Appendix. Orbital scales and a non-local potential inferred from length and velocity oscillator strengths

A.1 The off-diagonal hypervirial relation

Consider one non-relativistic, spinless electron of mass mₑ, bound to a fixed nucleus in the absence of a magnetic field:

H = p²/(2mₑ) + V(r) + V_nl.   (A1)

Here V is a real multiplicative potential and V_nl is an integral operator with a real symmetric kernel. Let ψ_m and ψ_n be normalised bound eigenstates with energies ε_m > ε_n, and put ω_mn = (ε_m − ε_n)/ħ. Let W be an operator for which Wψ_n lies in the domain of H. Letting H act to the left in one term of the commutator and to the right in the other gives the hypervirial relation

⟨m|[H, W]|n⟩ = ħω_mn⟨m|W|n⟩.   (A2)

Take W = z. Since [p², z] = −2iħp_z and V commutes with z, (A2) becomes

⟨m|p_z|n⟩ + (imₑ/ħ)⟨m|[V_nl, z]|n⟩ = imₑω_mn⟨m|z|n⟩,   (A3)

and likewise for x and y. The length and velocity oscillator strengths are defined by

f_L = (2mₑω_mn/ħ)|⟨m|z|n⟩|²,   f_V = 2|⟨m|p_z|n⟩|²/(mₑħω_mn).   (A4)

The corrected velocity form f_C is defined like f_V, with p_z replaced by p_z + (imₑ/ħ)[V_nl, z]. By (A3), eigenstates give f_C = f_L. For a local Hamiltonian the commutator is absent, and they give f_V = f_L.

From here on atomic units are used: ħ = mₑ = e²/(4πε₀) = 1, with energies in hartree and lengths in bohr. Replace the eigenstates by real normalised trial functions φ_m and φ_n that satisfy the same domain condition. Define E_n = ⟨φ_n|H|φ_n⟩ and the residual R_n = (H − E_n)φ_n, and similarly for m. The strengths (A4) are now evaluated with the trial functions and with ω = E_m − E_n. Write D = ⟨φ_m|z|φ_n⟩. Substituting Hφ = Eφ + R in the matrix element of i[H, z] gives

⟨φ_m|p_z + i[V_nl, z]|φ_n⟩ = i(ωD + Δ),
Δ = ⟨R_m|z|φ_n⟩ − ⟨φ_m|z|R_n⟩.   (A5)

Put φ_n = ψ_n + χ_n, with a small error χ_n, and the same for m. The energy is stationary at an eigenstate, so E_n − ε_n = O(χ²) and R_n = (H − ε_n)χ_n + O(χ²). Hence

Δ = ⟨χ_m|(H − ε_m)z|ψ_n⟩ − ⟨ψ_m|z(H − ε_n)|χ_n⟩ + O(χ²).   (A6)

For ωD ≠ 0, (A5) gives f_C/f_L = (1 + Δ/(ωD))². The discrepancy between the two forms is therefore of first order in the wavefunction errors, unless the two terms of (A6) sum to zero, while the energy errors are of second order.

A.2 Model and data

The model is a hydrogen atom, V = −1/r, with an assumed non-local term that projects on the hydrogen ground state:

V_nl = λ|ψ_1s⟩⟨ψ_1s|,   ψ_1s = π^(−1/2) exp(−r).   (A7)

This operator annihilates every state orthogonal to ψ_1s. The hydrogen orbitals thus remain eigenstates, with the 1s level at −1/2 + λ and the 2p level at −1/8. The trial orbitals are scaled copies of them,

φ_s = (a³/π)^(1/2) exp(−ar),
φ_p = (b⁵/(32π))^(1/2) z exp(−br/2),   (A8)

with a, b > 0; they are eigenstates at a = b = 1. The matrix elements of z and p_z from an s orbital to 2p_x and 2p_y vanish by symmetry, so (A4) with n = s and m = p is the strength of the whole 1s–2p transition.

A calculation with this model and these orbitals reports the following values, which are made up for the exercise and rounded to a step of h = 0.001:

length form: f_L = 0.605
velocity form, without the commutator: f_V = 0.463
excitation energy: ω = E_p − E_s = 0.404 hartree
energy of the upper orbital: E_p = −0.124 hartree

The problem is to find a, b and λ with their uncertainties, and to divide the disagreement of f_L and f_V between the commutator term and the residual term Δ of (A5).

A.3 From parameters to observables

The kinetic and Coulomb energies are a²/2 and −a for φ_s, and b²/8 and −b/4 for φ_p. The overlap of φ_p with ψ_1s vanishes by parity, and that of φ_s is

S = 8a^(3/2)/(1 + a)³.   (A9)

It follows that

E_s = −1/2 + (a − 1)²/2 + λS²,   E_p = −1/8 + (b − 1)²/8,
ω = w − λS²,   w = 3/8 + (b − 1)²/8 − (a − 1)²/2.   (A10)

Introduce the ratio of the two exponents, t = b/(2a). The product of the normalisation constants is then a⁴t^(5/2)/π, and the product of the exponentials is exp[−a(1 + t)r]. Define the real quantity P by ⟨φ_p|p_z|φ_s⟩ = iP. Because p_zφ_s = ia(z/r)φ_s, one has P = a⟨φ_p|z/r|φ_s⟩. In both D and P the angular integral is 4π/3. The radial integrals are 4!/[a(1 + t)]⁵ and 3!/[a(1 + t)]⁴ respectively, so that

D = 32t^(5/2)/[a(1 + t)⁵],   P = 8at^(5/2)/(1 + t)⁴,
P/D = a²(1 + t)/4 = a(2a + b)/8.   (A11)

The observables are f_L = 2ωD² and f_V = 2P²/ω.

In the commutator term, V_nl acting to the left on φ_p gives zero. What remains is

i⟨φ_p|[V_nl, z]|φ_s⟩ = −iλSD₁,   (A12)

where D₁ = ⟨φ_p|z|ψ_1s⟩ is D evaluated at a = 1, t = b/2. Thus f_C = 2(P − λSD₁)²/ω.

At a = b = 1 these formulas give S = 1, D₁ = D, P = 3D/8 and ω = 3/8 − λ. Then P − λSD₁ = ωD, which is (A3). If also λ = 0, the hydrogen value follows in either form: f_L = f_V = f₀ = 2¹³/3⁹ = 0.4162.

A.4 Inversion

Form the geometric mean g = (f_L f_V)^(1/2) and the ratio ρ = (f_V/f_L)^(1/2). Since D, P and ω are positive, g = 2DP and ρ = P/(ωD). The excitation energy and the scale a both cancel from g, and the equations can be solved in sequence:

g = 2⁹t⁵/(1 + t)⁹,   (A13)
a = [4ωρ/(1 + t)]^(1/2),   b = 2at,   (A14)
λ = (w − ω)/S².   (A15)

Eigenstates have t = 1/2 and hence g = f₀, whatever the value of λ. The data give g = 0.5293, and rounding allows no value below 0.5288. Non-locality by itself therefore cannot account for the data: at least one orbital is not an eigenstate.

The right side of (A13) tends to zero for t → 0 and t → ∞, and its logarithmic derivative is

d ln g/d ln t = (5 − 4t)/(1 + t).   (A16)

It has a single maximum, g = 1.057 at t = 5/4. A larger g would be incompatible with the model, and a smaller positive g gives two roots. With ρ = 0.8748, the two solutions and the upper-orbital energies that they predict through (A10) are:

Solution I: t = 0.5686, a = 0.9493, b = 1.0796, λ = -0.0296 hartree, E_p = -0.1242 hartree.

Solution II: t = 2.813, a = 0.609, b = 3.426, λ = 0.756 hartree, E_p = 0.611 hartree.

Both reproduce f_L, f_V and ω. The fourth datum decides between them: the E_p of solution I lies within the rounding interval of the reported value, and that of solution II lies outside it. Solution I is used below.

How far from the eigenstates do the two solutions lie? The plot shows g from (A13), which depends on t alone for any a and λ, crossing the reported value g = 0.5293 once on each side of the maximum at t = 5/4. Solution I, at t = 0.5686, lies on the steep rising branch close to the eigenstate point t = 1/2, g = f₀, whereas solution II lies far out on the falling branch, at t = 2.813.

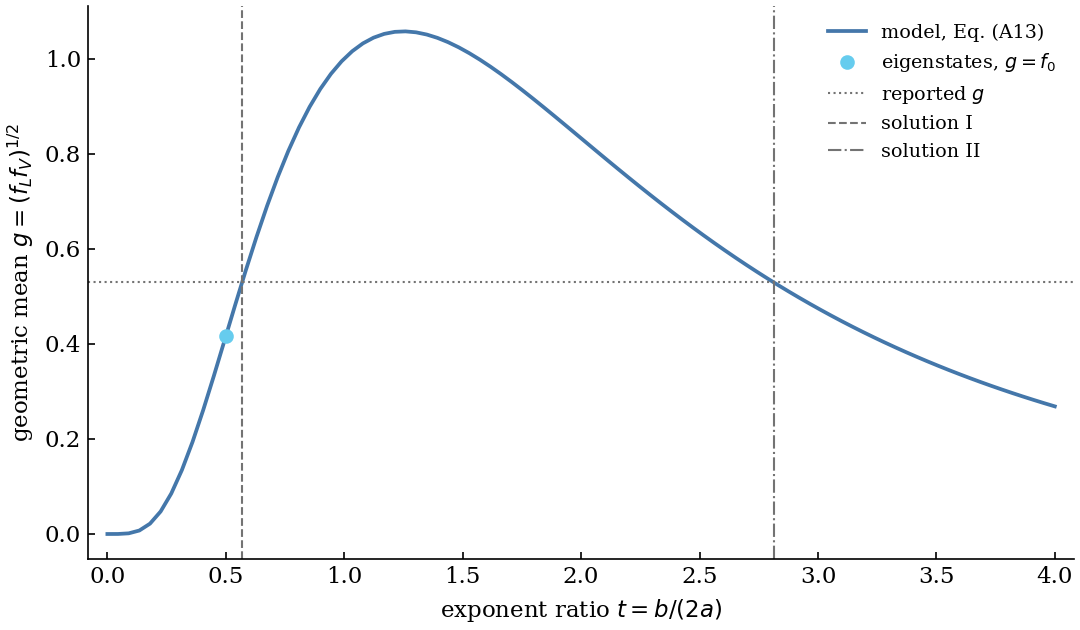

A.5 Propagation of the data errors

Let e_L = δf_L/f_L, e_V = δf_V/f_V and e_ω = δω/ω be the relative errors of the data, and work to first order in them. From δ ln g = (e_L + e_V)/2 and (A16),

δ ln t = (1 + t)(e_L + e_V)/[2(5 − 4t)].   (A17)

Equation (A14) gives δ ln a = e_ω/2 + (e_V − e_L)/4 − t δ ln t/[2(1 + t)] and δ ln b = δ ln a + δ ln t. Inserting (A17) yields

δ ln a = e_ω/2 + [5(1 − t)e_V − (5 − 3t)e_L]/[4(5 − 4t)],
δ ln b = e_ω/2 + [(7 − 3t)e_V + (5t − 3)e_L]/[4(5 − 4t)].   (A18)

The coefficients diverge at t = 5/4, where the two solutions merge; for solution I, 5 − 4t = 2.73. From (A9), δ ln S = 3(1 − a) δ ln a/[2(1 + a)], and differentiation of (A15) gives

δλ = c_a δ ln a + c_b δ ln b − δω/S²,
c_a = a(1 − a)/S² − 3λ(1 − a)/(1 + a),   c_b = b(b − 1)/(4S²).   (A19)

In atomic units the resulting sensitivities are

∂a/∂f_L = −0.474,   ∂a/∂f_V = 0.406,   ∂a/∂ω = 1.17;
∂b/∂f_L = −0.0257,   ∂b/∂f_V = 1.13,   ∂b/∂ω = 1.34;
∂λ/∂f_L = −0.0257,   ∂λ/∂f_V = 0.0441,   ∂λ/∂ω = −0.913.

Take the three rounding errors as independent and uniformly distributed between −h/2 and h/2. Each then has the standard deviation σ = h/√12 = 2.9 × 10⁻⁴. The standard deviation of a parameter is σ times the root of the sum of squares in its row:

a = 0.9493 ± 0.0004,
b = 1.0796 ± 0.0005,
λ = (-0.0296 ± 0.0003) hartree.

The normalised scalar product of the first two rows is the correlation coefficient of a and b, 0.88. Its largest contribution comes from the term e_ω/2, which is common to both lines of (A18). The coefficients c_a and c_b vanish at a = b = 1, and at the inferred point the error of ω supplies 99.7 % of the variance of λ.

To check the linearisation, raise f_L by h/2, lower f_V and ω by h/2, and solve (A13)–(A15) again. The changes in a, b and λ are −0.00103, −0.00125 and 4.21 × 10⁻⁴ hartree. Equations (A18) and (A19) predict −0.00103, −0.00125 and 4.22 × 10⁻⁴ hartree, in agreement to within 1 %.

The datum E_p taken by itself constrains b less tightly. By (A10), |b − 1| = (8E_p + 1)^(1/2), so its rounding interval allows |b − 1| from 0.063 to 0.11 and leaves the sign open. The oscillator strengths are sensitive to the sign because, unlike E_p, they contain terms of first order in b − 1.

A.6 The two sources of the discrepancy

Equations (A5) and (A12) give P = ωD + λSD₁ + Δ. Division by ωD separates the observed departure of ρ from unity into two parts:

ρ − 1 = η_nl + η_R,   η_nl = λSD₁/(ωD),   η_R = Δ/(ωD).   (A20)

The residuals that enter Δ follow from applying H to (A8):

R_s = (a − 1)(1/r − a)φ_s + λS(ψ_1s − Sφ_s),
R_p = (b − 1)(1/r − b/4)φ_p.   (A21)

Inserted in (A5) with the inferred parameters, they give Δ = −0.0204 atomic units, equal to P − λSD₁ − ωD.

For the errors of the two parts, use ωD = (ωf_L/2)^(1/2) and, from (A11), δ ln D₁ = 5(2 − b) δ ln b/[2(2 + b)]. Then

δη_nl/η_nl = δλ/λ + δ ln S + δ ln D₁ − (e_L + e_ω)/2,
δη_R = ρ(e_V − e_L)/2 − δη_nl.   (A22)

Collecting the coefficient of each datum and adding in quadrature as before gives

η_nl = -0.0668 ± 0.0006,   η_R = -0.0584 ± 0.0007.

In the split (A20), the commutator term evaluated with the trial orbitals supplies 53 % of ρ − 1 and the residual term the rest. The inferred λ also fixes the strengths for the eigenstates of the model, which compare with those of the trial orbitals as follows:

trial orbitals: f_L = 0.605, f_V = 0.463, f_C = 0.536;
eigenstates: f_L = 0.449, f_V = 0.386, f_C = 0.449.

The trial values of f_L and f_C exceed the eigenstate value by 35 % and 19 %, whereas the trial ω differs from 3/8 − λ by 0.14 %.

The different orders of these errors follow from an expansion in α = a − 1 and β = b − 1. Both S − 1 and ω − (3/8 − λ) are of second order. To first order, (A11) gives P/D = 3/8 + (5α + β)/8 and D₁/D = 1 + 11α/6, and the relative change of D is (5β − 11α)/6. Therefore

Δ/D = (5/8 − 11λ/6)α + β/8 + O(α², αβ, β²),   (A23)

which is the first-order law (A6) for this model. With the inferred parameters, the linear terms divided by ω give η_R = −0.0605, against the full value of −0.0584.

For the local atom, λ = 0, (A23) shows that Δ vanishes on a curve through a = b = 1 with tangent β = −5α. Along this curve f_L = f_V, yet both differ from f₀ by the relative amount (5β − 11α)/3 = −12α to first order. Equality of the length and velocity forms is therefore a necessary condition for two orbitals to be eigenstates of a local Hamiltonian, but not a sufficient one.